# Magnus terms and their cancellation in symmetric cycles

## The claim

**Student:** Which Hamiltonian gets averaged in a pulse cycle, the one with the pulses or the one without?

**Lecturer:** The internal one, seen from a frame that moves with the pulses. Set $\hbar=1$, so that Hamiltonians are angular frequencies. Write the rotating-frame Hamiltonian as $H_{\rm rf}(t)+H_{\rm int}$, with $H_{\rm int}$ constant. The pulses alone have a propagator $Q(t)$, with $\dot Q=-iH_{\rm rf}Q$ and $Q(0)=1$. Writing the full propagator as $Q(t)U(t)$ gives

$$\dot U=-iH(t)U,\qquad H(t)=Q^\dagger(t)H_{\rm int}Q(t),\qquad U(0)=1 .$$

We take this toggling-frame Hamiltonian $H(t)$ to be a piecewise continuous Hermitian matrix of finite size. A cycle of length $t_c$ has $Q(t_c)=1$, so $U(t_c)$ is its full propagator.

The claim is that $U(t_c)=\exp(-i\bar Ht_c)$ with $\bar H=\bar H_1+\bar H_2+\dots$, where $\bar H_n$ contains $n$ factors of $H$ and

$$\bar H_1=\frac1{t_c}\int_0^{t_c}H(t)\,dt,\qquad \bar H_2=-\frac{i}{2t_c}\int_0^{t_c}dt_2\int_0^{t_2}dt_1\,[H(t_2),H(t_1)]. \tag{1}$$

Each of these Magnus terms is Hermitian. If $H(t)=H(t_c-t)$, apart from isolated switching instants, then $\bar H_2=\bar H_4=\dots=0$.

**Student:** A unitary matrix has many logarithms. I can add $2\pi/t_c$ to an eigenvalue of $\bar H$ without changing $U(t_c)$.

**Lecturer:** So we fix the branch. Put $A=-iH$, replace $A$ by $\lambda A$, and call the resulting cycle propagator $U_\lambda$. We seek

$$U_\lambda=e^{\Omega(\lambda)},\qquad \Omega(\lambda)=\sum_{n\ge1}\lambda^n\Omega_n,\qquad \Omega_n=-it_c\bar H_n .$$

The exponential is invertible near the zero matrix, so the condition $\Omega(0)=0$ makes the coefficients unique. Convergence at $\lambda=1$ will be controlled by

$$\kappa=\int_0^{t_c}\|H(t)\|\,dt ,$$

where $\|\cdot\|$ is the operator norm.

## First route: the logarithm of the Dyson series

**Lecturer:** Integrate $\dot U=\lambda AU$ and substitute the result into itself repeatedly. This gives the Dyson series

$$U_\lambda=1+\sum_{n\ge1}\lambda^nU_n,\qquad U_n=\int_{t_c>t_n>\dots>t_1>0}A(t_n)\cdots A(t_1)\,dt_1\cdots dt_n . \tag{2}$$

The ordered region is one of $n!$ equivalent parts of a cube, so $\|U_n\|\le\kappa^n/n!$. With $W=U_\lambda-1$, define

$$\Omega=W-\tfrac12W^2+\tfrac13W^3-\dots \tag{3}$$

**Student:** Your bound makes (2) converge for every $\kappa$, but it does not do that for (3).

**Lecturer:** It gives $\|W\|\le e^{|\lambda|\kappa}-1$, which is below 1 for $|\lambda|\kappa<\ln2$. On every smaller closed disc of complex $\lambda$, (3) converges uniformly. Its sum is therefore analytic, and its Taylor series converges at $\lambda=1$ if $\kappa<\ln2$.

Now collect powers of $\lambda$:

$$\Omega_1=U_1,\qquad \Omega_2=U_2-\tfrac12U_1^2 .$$

The first gives $\bar H_1$. In the second, $U_1^2$ is an integral over a square. Cut the square along its diagonal and exchange the variable names in one triangle:

$$U_1^2=\int_{t_2>t_1}\big(A(t_2)A(t_1)+A(t_1)A(t_2)\big)\,dt_1dt_2 .$$

Subtracting half of this from $U_2$ leaves

$$\Omega_2=\frac12\int_{t_2>t_1}[A(t_2),A(t_1)]\,dt_1dt_2 . \tag{4}$$

The two factors of $A$ supply $(-i)^2=-1$. Division by $-it_c$ then gives the prefactor $-i/(2t_c)$ in (1).

**Student:** The $U_n$ need not be Hermitian or anti-Hermitian. Why should every $\bar H_n$ come out Hermitian?

**Lecturer:** For real $\lambda$ the propagator is unitary, so it has orthonormal eigenvectors and eigenvalues $e^{i\theta}$. Inside the disc, (3) turns each eigenvalue into the imaginary number $i\theta$. Hence

$$\Omega(\lambda)^\dagger=-\Omega(\lambda) \tag{5}$$

on a real interval around zero. Power series that agree on an interval have equal coefficients. Thus $\Omega_n^\dagger=-\Omega_n$, and $\bar H_n=i\Omega_n/t_c$ is Hermitian.

**Student:** And the even terms? You cannot inspect infinitely many.

**Lecturer:** One substitution handles them all. Taking the adjoint in (2) reverses the product and, because $A^\dagger=-A$, supplies a sign:

$$U_n^\dagger=(-1)^n\int_{t_n>\dots>t_1}A(t_1)\cdots A(t_n)\,dt_1\cdots dt_n .$$

Set $t_k=t_c-u_{n+1-k}$. The region becomes $u_n>\dots>u_1$. If $A(t_c-u)=A(u)$, the product becomes $A(u_n)\cdots A(u_1)$, which is time-ordered again. Therefore $U_n^\dagger=(-1)^nU_n$, and for real $\lambda$

$$U_\lambda^\dagger=U_{-\lambda}.$$

The coefficients in (3) are real, so $\Omega(\lambda)^\dagger=\Omega(-\lambda)$. Together with (5), this gives

$$\Omega(-\lambda)=-\Omega(\lambda).$$

An odd function has no even Taylor coefficients, so $\bar H_2=\bar H_4=\dots=0$.

## Second route: an equation for the exponent

**Student:** That proof passes through products of $A$, and the commutator in (4) appears by subtraction. Can you work with commutators from the start, without (2) or (3)?

**Lecturer:** Yes, by growing the time interval outward from its midpoint. Let $U(t,t')$ propagate from $t'$ to $t$ under $\lambda A$, and define

$$V(s)=U\big(\tfrac{t_c}{2}+s,\tfrac{t_c}{2}-s\big),\qquad A_\pm(s)=A\big(\tfrac{t_c}{2}\pm s\big).$$

Then $V(0)=1$ and $V(t_c/2)=U_\lambda$. Increasing $s$ adds a later slice on the left and an earlier slice on the right. With a prime for $d/ds$,

$$V'=\lambda\,(A_+V+VA_-). \tag{6}$$

Write $V=e^{\Theta(s)}$ with $\Theta(0)=0$, and let $L$ be the linear map $LX=[\Theta,X]$, so that $e^{\Theta}Xe^{-\Theta}=e^LX$.

**Student:** You cannot write $V'=\Theta'V$, since $\Theta'$ need not commute with $\Theta$.

**Lecturer:** We need Duhamel's formula, which holds for any differentiable matrix $\Theta$:

$$V'=\int_0^1e^{u\Theta}\,\Theta'\,e^{(1-u)\Theta}\,du .$$

Multiply this and (6) by $V^{-1}$ on the right, and do the integral over $u$:

$$\frac{e^L-1}{L}\,\Theta'=\lambda\,(A_++e^LA_-).$$

Functions of $L$ mean their power series. The zeros of $(e^x-1)/x$ nearest the origin are $\pm2\pi i$, and $\|L\|\le2\|\Theta\|$, so we can invert the map on the left while $\|\Theta\|<\pi$. Introduce the even function

$$g(x)=\frac x2\coth\frac x2=1+\frac{x^2}{12}+\dots,$$

for which $x/(e^x-1)=g(x)-x/2$ and $xe^x/(e^x-1)=g(x)+x/2$. With $S=A_++A_-$ and $D=A_+-A_-$, the result is

$$\Theta'=\lambda\Big(g(L)\,S-\tfrac12[\Theta,D]\Big). \tag{7}$$

Insert $\Theta=\sum_n\lambda^n\Theta_n$. Each order is determined by lower ones:

$$\Theta_1'=S,\qquad \Theta_2'=-\tfrac12[\Theta_1,D],\qquad \Theta_3'=-\tfrac12[\Theta_2,D]+\tfrac1{12}[\Theta_1,[\Theta_1,S]]. \tag{8}$$

The Magnus terms follow from $\Omega_n=\Theta_n(t_c/2)$.

**Student:** The first equation makes $\Theta_1$ the integral of $A$ over the current interval, so I recover $\bar H_1$. The second does not look like (1).

**Lecturer:** Let $J(s)$ be half the integral of $[A(t_2),A(t_1)]$ over pairs $t_2>t_1$ in that interval. Widening the interval adds pairs with $t_2$ at the upper edge and pairs with $t_1$ at the lower edge:

$$J'=\tfrac12[A_+,\Theta_1]+\tfrac12[\Theta_1,A_-]=-\tfrac12[\Theta_1,D].$$

Both $J$ and $\Theta_2$ start at zero, so they are equal. At $s=t_c/2$, division by $-it_c$ gives $\bar H_2$ in (1).

Hermiticity follows by induction. The matrices $S$ and $D$ are anti-Hermitian, the commutator of two anti-Hermitian matrices is anti-Hermitian, and (7) has real coefficients. Every $\Theta_n$ is therefore anti-Hermitian.

**Student:** Where does the symmetry enter this time?

**Lecturer:** It says $D=0$, which leaves $\Theta'=\lambda g(L)S$. Since $g$ is even, each term of $\Theta_n'$ is a nested commutator of $S$ with an even number of factors $\Theta_k$, whose orders add up to $n-1$. For $n=2$ there is no such term, so $\Theta_2=0$. For a higher even $n$, the sum $n-1$ is odd, and an even number of odd orders cannot produce it. Each term thus contains a factor of lower even order, which vanishes by induction.

Equation (8) also gives the first surviving correction. Put $\Theta_1=-iM$, where $M(s)$ is the integral of $H$ over the current interval. For a symmetric cycle,

$$\bar H_3=-\frac1{6t_c}\int_0^{t_c/2}\big[M(s),[M(s),H(\tfrac{t_c}{2}+s)]\big]\,ds . \tag{9}$$

**Student:** You assumed $\|\Theta\|<\pi$ and a convergent series. Borrowing convergence from the first route would spoil the independence.

**Lecturer:** This route has its own bound. The partial-fraction expansion

$$g(x)=1+\sum_{k\ge1}\frac{2x^2}{x^2+4\pi^2k^2}$$

shows that the Taylor coefficients alternate in sign from $x^2$ onward. Replacing them by their absolute values gives $2-(x/2)\cot(x/2)$. Add $x/2$ for the remaining commutator in (7), and put $x=2w$:

$$f(w)=2+w-w\cot w,\qquad 0\le w<\pi .$$

Let $w_m(s)$ be the sum, over $n\le m$, of the integrals of $\|\Theta_n'\|$ from 0 to $s$. It bounds the sum of the $\|\Theta_n\|$, so the recursion gives

$$w_m'\le(\|A_+\|+\|A_-\|)\,f(w_m).$$

Separating variables yields $\int_0^{w_m}dw/f(w)\le\kappa$. Hence, if

$$\kappa<\kappa_*=\int_0^\pi\frac{dw}{2+w-w\cot w},$$

all the $w_m$ stay below one number smaller than $\pi$. The series then converges absolutely at $\lambda=1$ and solves (7). Its exponential solves the linear equation (6) and so equals $V$. Numerical integration gives $\kappa_*$ = 1.09, against $\ln2$ = 0.693 for the first route.

## A reflected eight-pulse cycle

**Student:** The symmetry concerns $H(t)$, but what I control is $H_{\rm rf}(t)$. How do I arrange it?

**Lecturer:** Choose $H_{\rm rf}(t_c-t)=-H_{\rm rf}(t)$, so that the second half repeats the pulses in reverse order with opposite signs. Then $Q(t_c-t)$ and $Q(t)$ obey the same differential equation and agree at the midpoint, so they are equal. This gives both $Q(t_c)=1$ and $H(t_c-t)=H(t)$.

Take a model of the proton pair of a water molecule held rigid in a gate oxide: two isolated spins $\tfrac12$ with a common resonance offset $\Delta$ and a secular dipolar coupling $d$. With $\mathbf I=\mathbf I_1+\mathbf I_2$,

$$H_{\rm int}=\Delta I_z+d\,(3I_{1z}I_{2z}-\mathbf I_1\cdot\mathbf I_2)=\Delta I_z+\tfrac d2(3I_z^2-\mathbf I^2).$$

A pulse about the axis $a$ is taken to be the instantaneous rotation $\exp(-i\pi I_a/2)$. Between pulses, $Q^\dagger I_zQ=I_{\mathbf n}$ is the spin component along some direction $\mathbf n$, and $H(t)$ equals

$$H_{\mathbf n}=\Delta I_{\mathbf n}+\tfrac d2(3I_{\mathbf n}^2-\mathbf I^2).$$

Divide the cycle into twelve steps of length $\tau$, with pulses at $t/\tau=1,2,4,5,7,8,10,11$. Compare a reflected cycle R with an unreflected cycle C, both having $Q(t_c)=1$:

| Cycle | Pulse axes | Direction $\mathbf n$ in the twelve steps |
|---|---|---|
| R | $x,-y,-y,-x,x,y,y,-x$ | $z,y,x,x,-y,z,z,-y,x,x,y,z$ |
| C | $x,-y,y,-x,-x,-y,y,x$ | $z,y,x,x,y,z,z,-y,x,x,-y,z$ |

**Student:** Both lists contain the same directions equally often, so their averages agree.

**Lecturer:** Their first terms agree. Each Cartesian axis is occupied for $4\tau$, and the three dipolar parts sum to zero because $I_x^2+I_y^2+I_z^2=\mathbf I^2$. The offsets along $y$ and $-y$ cancel, leaving

$$\bar H_1=\tfrac\Delta3(I_x+I_z).$$

The list for R reads the same backward, so its $\bar H_2$ vanishes. In C each half is symmetric by itself, so pairs of times within one half contribute nothing to (1). The halves have averages $H_a=\tfrac\Delta3(I_x+I_y+I_z)$ and $H_b=\tfrac\Delta3(I_x-I_y+I_z)$, and pairs that straddle the midpoint give

$$\bar H_2^{\rm C}=-\frac{i(6\tau)^2}{24\tau}[H_b,H_a]=\frac{\tau\Delta^2}{3}(I_z-I_x).$$

**Student:** Then what does R leave behind?

**Lecturer:** Use (9). Label the six Hamiltonians after the midpoint $h_1,\dots,h_6$, with directions $z,-y,x,x,y,z$, and put $G_j=\sum_{k<j}h_k$. At a time $\sigma$ into step $j$, $M=2\tau G_j+2\sigma h_j$. Integration over $\sigma$ gives

$$\bar H_3^{\rm R}=-\frac{\tau^2}{36}\sum_{j=1}^6\big[2G_j+h_j,[G_j,h_j]\big].$$

All these operators vanish on the singlet. On the triplet we may use the Cartesian matrices $(I_a)_{bc}=-i\epsilon_{abc}$, with $\epsilon_{abc}$ the Levi-Civita symbol. Multiplying them out gives

$$\bar H_3^{\rm R}=\frac{\tau^2\Delta^2d}{2}\big(I_z^2-I_x^2+\{I_y,I_z-I_x\}\big)-\frac{\tau^2\Delta^3}{9}(I_x+3I_y+I_z),$$

where the braces denote an anticommutator. The dipolar coupling returns at third order, mixed with the offset.

**Student:** I want a check that uses neither proof, and one that would expose a fourth-order term.

**Lecturer:** Multiply the twelve step propagators numerically. Assume model values $d/2\pi$ = 10 kHz and $\Delta/2\pi$ = 4 kHz, and choose $\tau$ = 800 ns. Every $H_{\mathbf n}$ has eigenvalues $d/2\pm\Delta$, $-d$ and 0. Thus $\kappa=12\tau\max(d,\,d/2+\Delta)$ = 0.603, inside both convergence bounds.

Let $X$ be the difference between that product and the exponential built from the Magnus terms we keep. Define the error as $\varepsilon=\sqrt{\operatorname{tr}X^\dagger X}$. Since $t_c\bar H_n\propto\tau^n$, the exponent $p=\log_2[\varepsilon(\tau)/\varepsilon(\tau/2)]$ tends, as $\tau\to0$, to the order of the first nonzero term omitted.

| Cycle | Terms kept | $\varepsilon(\tau)$ | $\varepsilon(\tau/2)$ | $p$ |
|---|---|---|---|---|
| C | $\bar H_1$ | 0.00320 | 8.04 × 10⁻⁴ | 1.99 |
| C | $\bar H_1+\bar H_2$ | 1.88 × 10⁻⁴ | 2.32 × 10⁻⁵ | 3.02 |
| R | $\bar H_1$ | 3.02 × 10⁻⁴ | 3.78 × 10⁻⁵ | 3.00 |
| R | $\bar H_1+\bar H_3$ | 9.17 × 10⁻⁷ | 2.87 × 10⁻⁸ | 5.00 |

For this model the exponents of R are close to 3 and 5, as the absence of $\bar H_2$ and $\bar H_4$ requires.

Keeping only $\bar H_1$ leaves, to leading order, the error $t_c\sqrt{\operatorname{tr}\bar H_n^2}$ of the first nonzero term omitted, which is $\bar H_2^{\rm C}$ for C and $\bar H_3^{\rm R}$ for R. The figure shows these two predictions against $\tau$ for $d/2\pi$ = 10 kHz and $\Delta/2\pi$ = 4 kHz, as lines of slope 2 and 3 on logarithmic axes. The numerical errors from the table fall on the lines, and the factor by which reflection reduces the error grows from 10.6 at $\tau$ = 800 ns to 21.3 at half that step.

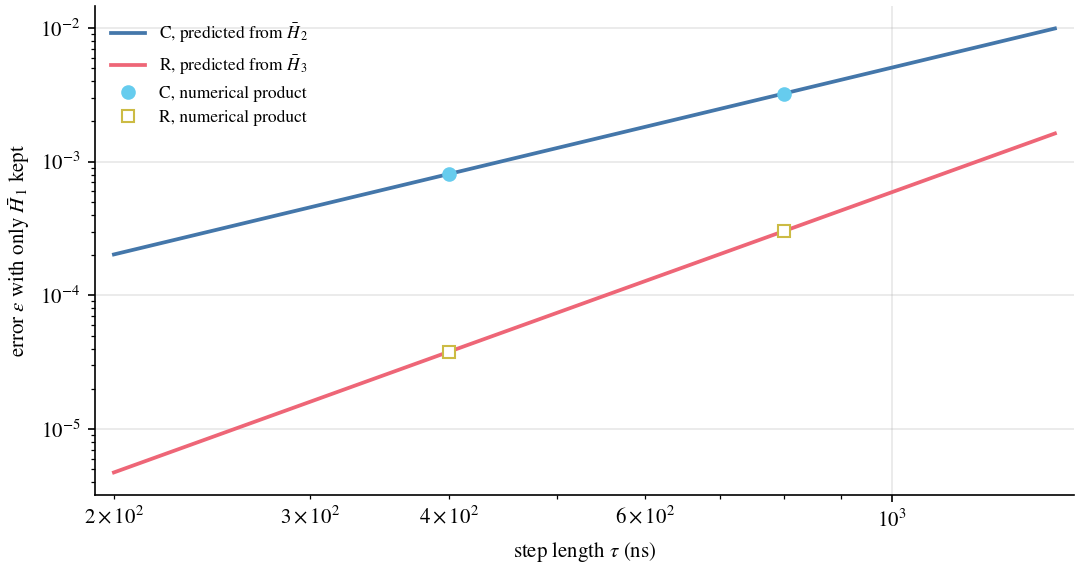

**Student:** So R also has a different precession frequency from C?

**Lecturer:** No. Start the list of R three steps later, then rotate by $\pi$ about the bisector of $x$ and $z$, which exchanges those axes and reverses $y$. You obtain the list of C. Both operations are unitary similarity transformations of the cycle propagator, so the eigenvalues agree. The term $\bar H_2^{\rm C}$ points perpendicular to $\bar H_1$ and tilts the precession axis by $\Delta\tau$ to leading order. Reflection removes that tilt.

## What each route assumes

**Student:** Which premises do the two proofs share?

**Lecturer:** Both take a finite, piecewise continuous matrix $H(t)$ and the branch with $\Omega(0)=0$. Both need $Q(t_c)=1$ to identify $U(t_c)$ with the full propagator. For the cancellation, both need the whole toggling-frame Hamiltonian to be symmetric. Cycle C shows that a symmetric dipolar part is insufficient, since its offset part produces $\bar H_2$. Neither proof uses instantaneous pulses or a pair of spins, which were premises of the example.

**Student:** And where do they differ?

**Lecturer:** The first route uses the Dyson series, the logarithmic series and unitarity. Hermiticity of $H$ enters both the Hermiticity of the terms and the cancellation, because we compared adjoints. It establishes convergence for $\kappa<\ln2$.

The second uses Duhamel's formula and the invertibility of $(e^L-1)/L$, and establishes convergence for $\kappa<\kappa_*$. Its cancellation argument rests on $D=0$ and the evenness of $g$, so it holds for a non-Hermitian generator too. It also shows that every term beyond the first is an integral of nested commutators.

**Student:** Suppose my $\kappa$ exceeds both bounds. Do the even terms come back?

**Lecturer:** No. The coefficients are fixed near $\lambda=0$, where both routes apply for any finite $\kappa$. Formulas (1), the Hermiticity of each term and the vanishing of the even terms in a symmetric cycle therefore persist. The bounds are sufficient conditions for the remaining statement, that the series converges at $\lambda=1$ to an $\bar H$ with $U(t_c)=\exp(-i\bar Ht_c)$.